# Logarithmic lateral gradient at an absorptivity edge

## Result

A thick wafer receives a lamp flux that is absorbed at its surface. A straight edge at $x=0$ separates two regions whose absorbed fluxes differ by $\Delta q$. At time $t$ after the flux is switched on, the lateral temperature gradient at the surface is

$$
\frac{\partial T}{\partial x}(x,0,t)=K(x,t)=\frac{\Delta q}{2\pi k}\,E_1\!\left(\frac{x^2}{4Dt}\right),\qquad x\neq 0,
$$

where $k$ is the thermal conductivity, $D$ the thermal diffusivity, and

$$
E_1(u)=\int_u^\infty \frac{e^{-v}}{v}\,dv,\qquad u>0 .
$$

As $x\to0$ the gradient diverges as the logarithm of $1/|x|$. If the absorbed flux instead changes linearly over a width $w$, the gradient is finite. While the flux is on, its largest value at time $t$ lies at the centre of the edge:

$$
g_{\max}=\frac{\Delta q}{2\pi k}\left[E_1(\eta^2)+\frac{\sqrt\pi\,\mathrm{erf}(\eta)}{\eta}\right],\qquad \eta=\frac{w}{4\sqrt{Dt}} .
$$

This value also bounds the gradient of every other monotone edge with the same $\Delta q$ whose flux slope nowhere exceeds $\Delta q/w$.

## Premises and conventions

1. The wafer fills the half-space $z\ge 0$. Its conductivity $k$ and its heat capacity per volume $C$ are constants, and $D=k/C$.
2. The temperature is uniform, $T=T_0$, until $t=0$. The rise is $\theta=T-T_0$.
3. From $t=0$ a flux $q(x)$, constant in time, enters at $z=0$. The surface exchanges no other heat.
4. The flux does not depend on the coordinate $y$ along the edge.
5. For the ideal edge, $q=q_1$ at $x<0$ and $q=q_1+\Delta q$ at $x>0$. The $x$ axis points into the region that absorbs more, so $\Delta q>0$ and the surface gradient is positive.

The rise therefore obeys

$$
\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right),\qquad
-k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=q(x),\qquad \theta|_{t=0}=0 .
$$

The length $\ell=2\sqrt{Dt}$ is used below.

## Proof

### Step 1: a line source on the surface

Consider the function

$$
G(x,z,\tau)=\frac{1}{2\pi D\tau}\exp\!\left(-\frac{x^2+z^2}{4D\tau}\right),\qquad \tau>0 .
$$

It is a constant times the product of $\tau^{-1/2}e^{-x^2/4D\tau}$ and $\tau^{-1/2}e^{-z^2/4D\tau}$. For the first factor, both $\partial/\partial\tau$ and $D\,\partial^2/\partial x^2$ multiply it by $x^2/(4D\tau^2)-1/(2\tau)$. It thus solves the one-dimensional diffusion equation, and so does the second factor in $z$. By the product rule, $G$ solves the two-dimensional equation.

Since $G$ is even in $z$, its derivative $\partial G/\partial z$ vanishes at $z=0$ for every $\tau>0$. No heat crosses the surface after the source has acted. The integral over the half-space is

$$
\int_{-\infty}^{\infty}\!dx\int_0^\infty\!dz\,G=\frac{\sqrt{4\pi D\tau}\,\sqrt{\pi D\tau}}{2\pi D\tau}=1 .
$$

As $\tau\to0$, $G$ concentrates at the line $x=z=0$. An energy $Q'$ per length, released on that line at $\tau=0$, therefore produces the rise $Q'G/C$.

### Step 2: superposition

The strip between $x'$ and $x'+dx'$ receives the energy $q(x')\,dx'\,d\tau$ per length during an interval $d\tau$ that lies a time $\tau$ in the past. The equations are linear, so the rises add:

$$
\theta(x,z,t)=\frac1C\int_0^t d\tau\int_{-\infty}^{\infty}dx'\,q(x')\,G(x-x',z,\tau).
$$

The boundary condition confirms the prefactor. With $r^2=(x-x')^2+z^2$ and $k/C=D$,

$$
-\frac kC\frac{\partial G}{\partial z}=\frac{z}{2\tau}\,G=\frac{z}{4\pi D\tau^2}\,e^{-r^2/4D\tau}.
$$

Because $\dfrac{d}{d\tau}e^{-r^2/4D\tau}=\dfrac{r^2}{4D\tau^2}e^{-r^2/4D\tau}$, the time integral is elementary, and

$$
-k\frac{\partial\theta}{\partial z}=\int_{-\infty}^{\infty}dx'\,q(x')\,\frac{z}{\pi r^2}\,e^{-r^2/4Dt}.
$$

Put $x'=x+z\xi$. The right side becomes

$$
\int_{-\infty}^{\infty}d\xi\,\frac{q(x+z\xi)}{\pi(1+\xi^2)}\,e^{-z^2(1+\xi^2)/4Dt}.
$$

For bounded $q$ the integrand is bounded by a constant times $1/(1+\xi^2)$, which is integrable. Dominated convergence permits the limit $z\to0$ under the integral. Since $\int d\xi/[\pi(1+\xi^2)]=1$, the limit is $q(x)$ wherever $q$ is continuous. The superposition delivers the prescribed flux.

### Step 3: the gradient of an ideal edge

At $z=0$, with $CD=k$,

$$
\theta(x,0,t)=\int_0^t\frac{d\tau}{2\pi k\tau}\int_{-\infty}^{\infty}dx'\,q(x')\,e^{-(x-x')^2/4D\tau}.
$$

The uniform part $q_1$ contributes a term that does not depend on $x$. In the part $\Delta q$, which acts at $x'>0$, put $\xi=x-x'$:

$$
\Delta q\int_0^\infty dx'\,e^{-(x-x')^2/4D\tau}=\Delta q\int_{-\infty}^{x}d\xi\,e^{-\xi^2/4D\tau}.
$$

Its derivative with respect to $x$ is $\Delta q\,e^{-x^2/4D\tau}$. For $|x|\ge x_0>0$ the differentiated integrand is bounded by a constant times $e^{-x_0^2/4D\tau}/\tau$, which is integrable over $0<\tau<t$. Differentiation under the time integral is thus allowed:

$$
\frac{\partial\theta}{\partial x}(x,0,t)=\frac{\Delta q}{2\pi k}\int_0^t\frac{d\tau}{\tau}\,e^{-x^2/4D\tau}.
$$

Now put $v=x^2/(4D\tau)$. Then $d\tau/\tau=-dv/v$, and the limits $\tau=0$ and $\tau=t$ become $v=\infty$ and $v=x^2/(4Dt)$. Reversing the limits removes the minus sign:

$$
\frac{\partial\theta}{\partial x}(x,0,t)=\frac{\Delta q}{2\pi k}\int_{x^2/4Dt}^{\infty}\frac{e^{-v}}{v}\,dv=\frac{\Delta q}{2\pi k}\,E_1\!\left(\frac{x^2}{4Dt}\right).
$$

This is the stated gradient. It is even in $x$, decreases with $|x|$, and grows with time while the flux is on, because $\partial K/\partial t=\Delta q\,e^{-x^2/4Dt}/(2\pi kt)>0$.

### Step 4: the logarithm

Euler's constant has the integral representation

$$
\gamma=\int_0^1\frac{1-e^{-v}}{v}\,dv-\int_1^\infty\frac{e^{-v}}{v}\,dv .
$$

Split $E_1(u)$ at $v=1$ and write $e^{-v}=1-(1-e^{-v})$ in the part from $u$ to 1. This gives

$$
E_1(u)=-\ln u-\gamma+\int_0^u\frac{1-e^{-v}}{v}\,dv .
$$

The last integrand lies between 0 and 1, so the last term lies between 0 and $u$. As $x\to0$,

$$
K(x,t)=\frac{\Delta q}{2\pi k}\left[\ln\frac{4Dt}{x^2}-\gamma+O\!\left(\frac{x^2}{4Dt}\right)\right].
$$

In this limit each halving of the distance adds the same amount, $(\Delta q/\pi k)\ln2$, to the gradient.

### Step 5: the temperature stays continuous

A logarithm is integrable, so the surface temperature has no jump. Define

$$
\Phi(y)=\int_0^yE_1(u^2)\,du=y\,E_1(y^2)+\sqrt\pi\,\mathrm{erf}(y),\qquad y\ge0 .
$$

To verify the second form, differentiate it. Since $dE_1(y^2)/dy=-2e^{-y^2}/y$, the derivative is $E_1(y^2)-2e^{-y^2}+2e^{-y^2}=E_1(y^2)$, and the expression vanishes as $y\to0$. Hence, for $x>0$,

$$
T(x,0,t)-T(0,0,t)=\frac{\Delta q\,\ell}{2\pi k}\,\Phi\!\left(\frac{x}{\ell}\right).
$$

Because $\Phi(\infty)=\sqrt\pi$ and the gradient is even, the total difference between the two far sides is

$$
\Delta T_\infty=2\cdot\frac{\Delta q\,\ell}{2\pi k}\sqrt\pi=\frac{2\Delta q}{k}\sqrt{\frac{Dt}{\pi}} .
$$

In the surface formula of Step 3, a uniform flux $q$ gives the rise $\int_0^t q\sqrt{4\pi D\tau}\,d\tau/(2\pi k\tau)=(2q/k)\sqrt{Dt/\pi}$. The difference of two such rises is $\Delta T_\infty$.

### Step 6: a finite optical edge

Let the flux rise monotonically from $q_1$ to $q_1+\Delta q$ with slope $\Delta q\,p(x)$, where $p\ge0$ and $\int p\,dx=1$. Such a flux is a superposition of ideal steps at positions $x'$ with weights $p(x')\,dx'$. By linearity,

$$
\frac{\partial T}{\partial x}(x,0,t)=\int_{-\infty}^{\infty}p(x')\,K(x-x',t)\,dx' .
$$

The integral is finite for bounded $p$, since $K$ is integrable.

Suppose that $p\le1/w$. For a fixed $x$, let $r(x')=1/w$ where $|x-x'|<w/2$, and $r(x')=0$ elsewhere. Consider

$$
\int_{-\infty}^{\infty}\,[r(x')-p(x')]\,[K(x-x',t)-K(w/2,t)]\,dx' .
$$

Inside the window both brackets are non-negative. Outside it both are non-positive. The integral is therefore non-negative. Since $\int(r-p)\,dx'=0$, the constant $K(w/2,t)$ drops out, and

$$
\int pK\,dx'\le\int rK\,dx'=\frac2w\int_0^{w/2}K(\xi,t)\,d\xi .
$$

With $\xi=\ell u$ and $\eta=w/(2\ell)=w/(4\sqrt{Dt})$, the right side is

$$
\frac{\Delta q}{2\pi k}\,\frac{\Phi(\eta)}{\eta}
=\frac{\Delta q}{2\pi k}\left[E_1(\eta^2)+\frac{\sqrt\pi\,\mathrm{erf}(\eta)}{\eta}\right]=g_{\max}.
$$

A linear ramp on $|x|<w/2$ has $p=r$ at $x=0$ and attains this bound at its centre. This proves both statements about $g_{\max}$.

For $\eta\to0$, Step 4 gives $E_1(\eta^2)=-2\ln\eta-\gamma+O(\eta^2)$, while $\sqrt\pi\,\mathrm{erf}(\eta)/\eta=2+O(\eta^2)$. Thus

$$
g_{\max}=\frac{\Delta q}{\pi k}\left[\ln\frac{4\sqrt{Dt}}{w}+1-\frac\gamma2+O(\eta^2)\right].
$$

The width $w$ replaces the vanishing distance in the logarithm and so sets the maximum.

## Three extensions

### Wafer of finite thickness

Let the wafer have thickness $L$ and an insulated back face. Image lines at $z=2nL$, for all integers $n$, are symmetric about both $z=0$ and $z=L$, so no heat crosses either face after release. Each image is at the squared distance $x^2+4n^2L^2$ from the surface point. Repeating Step 3 for each image gives

$$
\frac{\partial T}{\partial x}=\frac{\Delta q}{2\pi k}\sum_{n=-\infty}^{\infty}E_1\!\left(\frac{x^2+4n^2L^2}{4Dt}\right).
$$

The term $n=0$ is the thick-wafer result. To bound the others, set $\beta=L^2/(Dt)$. Their arguments are at least $n^2\beta\ge|n|\beta$. Replacing $1/v$ by $1/u$ in the definition of $E_1$ shows that $E_1(u)<e^{-u}/u$. Therefore

$$
\sum_{n\ne0}E_1\!\left(\frac{x^2+4n^2L^2}{4Dt}\right)<\frac2\beta\sum_{n=1}^\infty e^{-n\beta}=\frac{2}{\beta\,(e^\beta-1)} .
$$

This bound makes the word "thick" quantitative: it is to be compared with $E_1(x^2/4Dt)$.

### Scribe line with two edges

Let a scribe line occupy $-b<x<0$ and absorb $\Delta q$ less than the dies on both sides. Its flux pattern is a downward step at $x=-b$ followed by an upward step at $x=0$. At $x>0$, inside a die,

$$
\frac{\partial T}{\partial x}=\frac{\Delta q}{2\pi k}\left[E_1\!\left(\frac{x^2}{4Dt}\right)-E_1\!\left(\frac{(x+b)^2}{4Dt}\right)\right].
$$

The far edge lowers the gradient in the die. As $b\to\infty$ its term vanishes and the single-edge result returns. If both edges are ramps of width $w$, the gradient is a difference of two non-negative terms, each at most $g_{\max}$. Its magnitude then cannot exceed $g_{\max}$ while the flux is on.

### After a rectangular pulse

Let the flux end at $t=t_p$. Its action equals that of a lasting flux from $t=0$ minus that of the same flux from $t=t_p$. For $t>t_p$ the gradient at an ideal single edge is $K(x,t)-K(x,t-t_p)$. With $s=t/t_p$ and $a=x^2/(4Dt_p)$, its time derivative is positive when

$$
\frac{e^{-a/s}}{s}>\frac{e^{-a/(s-1)}}{s-1}
\quad\Longleftrightarrow\quad
a>h(s)=s(s-1)\ln\frac{s}{s-1}.
$$

Here $h\to0$ as $s\to1$. Its derivative is $h'(s)=(2s-1)\ln[s/(s-1)]-1$. Since $\ln[s/(s-1)]=2\,\mathrm{artanh}[1/(2s-1)]>2/(2s-1)$, it follows that $h'>1$. The equation $h(s)=a$ thus has one root $s_*>1$. At a fixed distance from the edge, the gradient continues to rise after the pulse and peaks at $t=s_*t_p$.

## Numerical illustration: die and scribe line on silicon

The model is a silicon wafer with constant thermal properties, evaluated at 100 µm from the edge, inside the die, at the end of a rectangular flash. The die absorbs more than the scribe line. All other inputs are assumed parameters, and the results belong to this model.

| Quantity | Value |
|---|---|
| conductivity $k$, assumed | 25 W/(m K) |
| diffusivity $D$, assumed | 0.1 cm²/s |
| incident flux, assumed | 3 × 10⁸ W/m² |
| absorptivity difference, assumed | 0.1 |
| flash duration $t_p$, assumed | 1 ms |
| optical edge width $w$, assumed | 1 µm |
| scribe-line width $b$, assumed | 100 µm |
| wafer thickness $L$, assumed | 775 µm |

**Single edge.** The flux difference is the incident flux times the absorptivity difference, $\Delta q=$ 3.00 × 10⁷ W/m². The prefactor $\Delta q/(2\pi k)$ is 0.191 K/µm. The diffusion length $\ell=2\sqrt{Dt_p}$ is 200 µm, so the argument $x^2/(4Dt_p)$ is 0.250 and $E_1$ equals 1.04. The gradient at 100 µm is

**0.199 K/µm.**

The logarithmic form without its remainder would give 0.155 K/µm at this distance. The remainder is positive, as Step 4 requires.

**Temperature difference.** From the edge to this point the surface temperature rises by 55.2 K. The difference between the two far sides is 135 K.

**Edge maximum.** For a linear ramp of width 1 µm the gradient at the centre of the edge is 2.56 K/µm, which is 12.8 times the value at 100 µm. At 100 µm the ramp changes the ideal-edge gradient by a fraction of 9.3 × 10⁻⁶.

Toward the centre of the edge, the ideal-edge gradient keeps climbing along the logarithm, while that of the linear ramp levels off at $g_{\max}$. Far from the edge, the ramp and the ideal edge coincide, and the logarithmic form falls below both as $x$ approaches $\ell$. The curves show the surface gradient of a single edge on a thick wafer at $t=t_p=$ 1 ms, with $w=$ 1 µm and with $\Delta q$, $k$ and $D$ held at the values above.

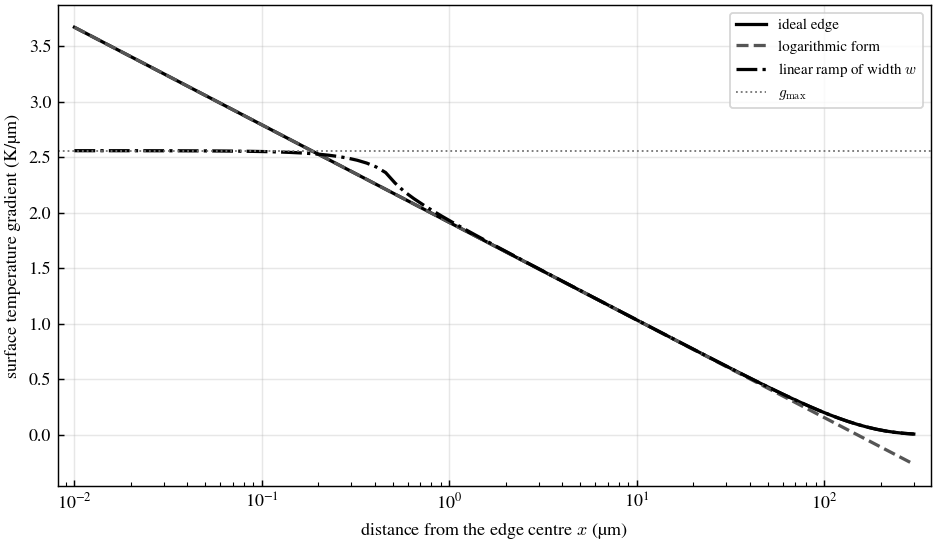

**Thickness.** With an insulated back face, the images add less than a fraction of 2.6 × 10⁻²⁸ to the gradient at 100 µm. The thick-wafer premise is met for this model.

**Second edge.** The opposite edge of the scribe line reduces the gradient at 100 µm to 0.158 K/µm, which is 79.0 % of the single-edge value.

**After the flash.** For the single edge, the gradient at 100 µm peaks at 1.09 ms after the start of the flash, with the value 0.209 K/µm.